# Kinetic crystallisation thickness of a growing amorphous film

**Premises and symbols.** A laterally unlimited film is deposited at constant rate $v$, so its thickness at time $t$ is $h=vt$. Material lands amorphous. Nuclei appear in amorphous material independently of one another, at a mean rate $J$ per volume and time. Grain fronts advance laterally at speed $u$. $J$ and $u$ are constant, and both phases have the same density. A grain spans the film from its birth and goes on spanning it as the film thickens; Comment 4 replaces this last premise by a finite vertical speed.

## Comment 1: where the exponential comes from

**Problem.** Grains collide, and no nucleus can form where the film is already crystalline. Show that the crystalline fraction is nevertheless $C=1-e^{-X}$, where $X$ is a mean number of nuclei counted as if neither effect existed.

**Solution.** Let nucleation continue on paper inside crystalline regions too, at the same rate $J$. The added nuclei are called phantoms. For a point $P$ of the film plane and a time $t$, define the capture set: all nuclei, real or phantom, born at a time $t'\le t$ within the distance $u(t-t')$ of $P$.

*If the set is not empty, $P$ is crystalline.* Take its earliest-born member. Had an older grain already covered that birthplace, the triangle inequality would put the older grain's nucleus in the set as well, a contradiction. So the earliest member is real. From it, crystalline material advances at speed $u$ along the straight line to $P$. If a neighbouring grain reaches part of the line first, that part is crystalline already and the advance continues from there. $P$ is reached by time $t$.

*If the set is empty, $P$ is amorphous,* because no front moves faster than $u$.

Now divide the region of space and time that belongs to the capture set into small cells with independent nucleation probabilities $p_i$. The probability of no nucleus is $\prod(1-p_i)$, which tends to $e^{-\sum p_i}=e^{-X}$ as the cells shrink at fixed sum $X$. In a laterally unlimited, uniform film the area fraction equals the probability at one point, so

$$C=1-e^{-X}.$$

Since the grains span the film, $C$ is also the volume fraction.

## Comment 2: where the 12 comes from

**Problem.** Calculate $X$ for the thickening film.

**Solution.** At time $t'$ the film is $vt'$ thick, so nuclei appear at the rate $Jvt'$ per area of film. Those that can capture $P$ by time $t$ lie in a disc of area $\pi u^2(t-t')^2$. Hence

$$X=\int_0^t Jvt'\,\pi u^2(t-t')^2\,dt'=\pi Ju^2v\left(\frac{t^4}{2}-\frac{2t^4}{3}+\frac{t^4}{4}\right)=\frac{\pi Ju^2v\,t^4}{12}.$$

With $t=h/v$,

$$C(h)=1-\exp\!\left(-\frac{\pi Ju^2h^4}{12v^3}\right).$$

Using the final thickness $h$ for all earlier times would give $Jh\,\pi u^2t^3/3$, which is four times too large: it counts early nuclei in material that had not yet been deposited.

## Comment 3: which thickness is "the" transition?

**Problem.** Find the thickness at which a fraction $f$ is crystalline, and the mean thickness at which a point of the film plane is captured. Does the choice affect the dependence on $v$?

**Solution.** Setting $C=f$ gives

$$h_f=h_0\left[\ln\frac{1}{1-f}\right]^{1/4},\qquad h_0=\left(\frac{12v^3}{\pi Ju^2}\right)^{1/4}.$$

The probability that a point is still amorphous at thickness $h$ is $e^{-(h/h_0)^4}$. The mean capture thickness is the integral of this probability:

$$\langle h\rangle=\int_0^\infty e^{-(h/h_0)^4}dh=\Gamma(5/4)\,h_0,$$

with $\Gamma(5/4)=$ 0.906. Each of these definitions multiplies $h_0$ by a pure number, so each thickness scales as

$$h\propto v^{3/4}J^{-1/4}u^{-1/2}.$$

The time to the transition is $h/v\propto v^{-1/4}$. Faster deposition brings the transition earlier in time, but at a greater thickness.

## Comment 4: how quick is "quickly"?

**Problem.** Let fronts advance at the same speed $u$ in all directions, including the vertical. Bound the error made by treating grains as spanning the film from birth.

**Solution.** Consider a point at height $y$, with $0\le y\le h$. A nucleus born at height $z$ and time $t'$ can capture it by time $t$ if their full distance is at most $u(t-t')$, so that their lateral distance squared is at most $u^2(t-t')^2-(y-z)^2$. The straight path between them, run at constant speed, stays inside the film: its height changes linearly in time, as does the film thickness, and it lies within the film at both ends. The argument of Comment 1 thus carries over, with the mean number

$$X_y=\pi J\int_0^t\!dt'\int_0^{vt'}\!dz\;\max\!\left[0,\;u^2(t-t')^2-(y-z)^2\right].$$

Dropping $(y-z)^2$ gives the upper bound $X_y\le X$. Dropping the maximum gives a lower bound, smaller than $X$ by

$$\pi J\int_0^t\!dt'\int_0^{vt'}(y-z)^2dz=\frac{\pi J}{v}\left(\frac{y^2h^2}{2}-\frac{yh^3}{3}+\frac{h^4}{12}\right).$$

This is a convex function of $y$, so its maximum lies at an end of the interval. The ends give $\pi Jh^4/(12v)$ at $y=0$ and $\pi Jh^4/(4v)$ at $y=h$. The larger one equals $3(v^2/u^2)X$, so at every height

$$\left(1-\frac{3v^2}{u^2}\right)X\;\le\;X_y\;\le\;X.$$

The condition $3v^2\ll u^2$ therefore suffices for "quickly". Whenever $3v^2<u^2$, the thickness at which the volume fraction is $f$ lies between $h_f$ and $h_f\,(1-3v^2/u^2)^{-1/4}$.

## Comment 5: what if the glass nucleates the grains?

**Problem.** Replace nucleation in the volume by nucleation at the interface of film and glass, at a constant rate $I$ per area and time. How does the transition thickness now depend on $v$?

**Solution.** The nucleation rate per area no longer grows with the film. With grains that span the film,

$$X_I=\int_0^t I\,\pi u^2(t-t')^2dt'=\frac{\pi Iu^2h^3}{3v^3}.$$

A fixed $X_I$ fixes $h/v$, so $h\propto v$. The exponent $3/4$ of Comment 3 thus comes from nucleation in a volume that grows during deposition.

## Comment 6: sputtered In₂O₃ on warm glass

**Problem.** A model In₂O₃ film is sputtered onto glass held at constant temperature. The assumed parameters are $J=$ 10¹² cm⁻³ s⁻¹ and $u=$ 2 nm s⁻¹, with nucleation in the volume. Find the thicknesses at which the fractions 0.1, 0.5 and 0.9 are crystalline, for deposition rates of 0.1 and 0.2 nm s⁻¹. Check the spanning premise, and state how a change of rate separates volume from interface nucleation in this model.

**Solution.** Comment 3 gives $h_0=$ 31.3 nm at the lower rate and 52.6 nm at the higher one. The requested thicknesses follow:

| Crystalline fraction | $h_f$ at 0.1 nm s⁻¹ (nm) | $h_f$ at 0.2 nm s⁻¹ (nm) |
|---|---|---|
| 0.1 | 17.8 | 30.0 |
| 0.5 | 28.5 | 48.0 |
| 0.9 | 38.5 | 64.8 |

*Spanning premise.* The bound $3v^2/u^2$ is 0.00750 at the lower rate and 0.0300 at the higher one. With fronts equally fast in all directions, the half-crystalline thickness lies between 28.52 and 28.58 nm at the lower rate, and between 47.97 and 48.34 nm at the higher one.

*Change of rate.* Doubling $v$ multiplies every thickness in the table by $2^{3/4}=$ 1.68, while the time to half crystallinity falls from 285 to 240 s. Under the interface nucleation of Comment 5, the same doubling would multiply the thickness by 2 and leave the time unchanged. With $J$, $I$ and $u$ held fixed, two deposition rates at one substrate temperature therefore distinguish the two mechanisms.

The film stays almost wholly amorphous at first and then crystallises over a limited range of thickness, which lies higher and is wider at the higher deposition rate. The curves give the crystalline fraction $C(h)$ for volume nucleation at $v=$ 0.1 and 0.2 nm s⁻¹, with $J=$ 10¹² cm⁻³ s⁻¹ and $u=$ 2 nm s⁻¹ held fixed. They cross the half-crystalline line at 28.5 and 48.0 nm.

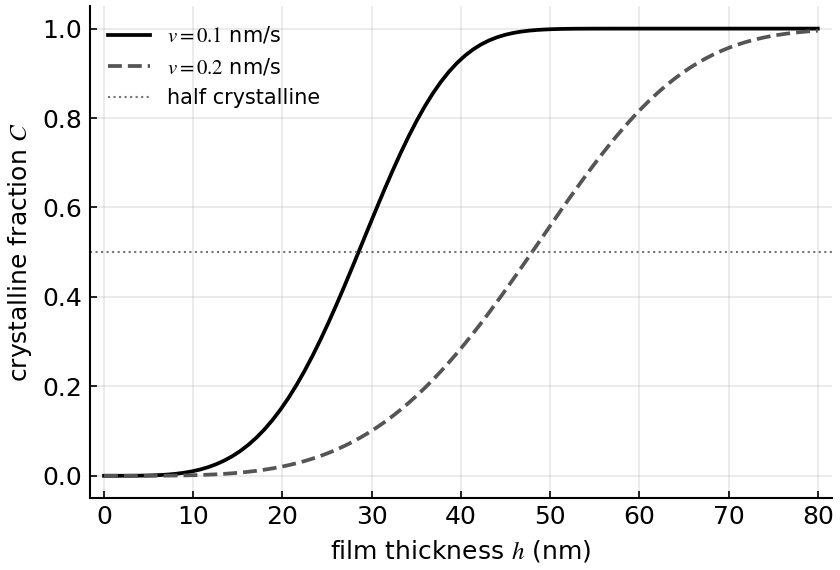

The numerical thicknesses and times belong to the model with its assumed $J$ and $u$.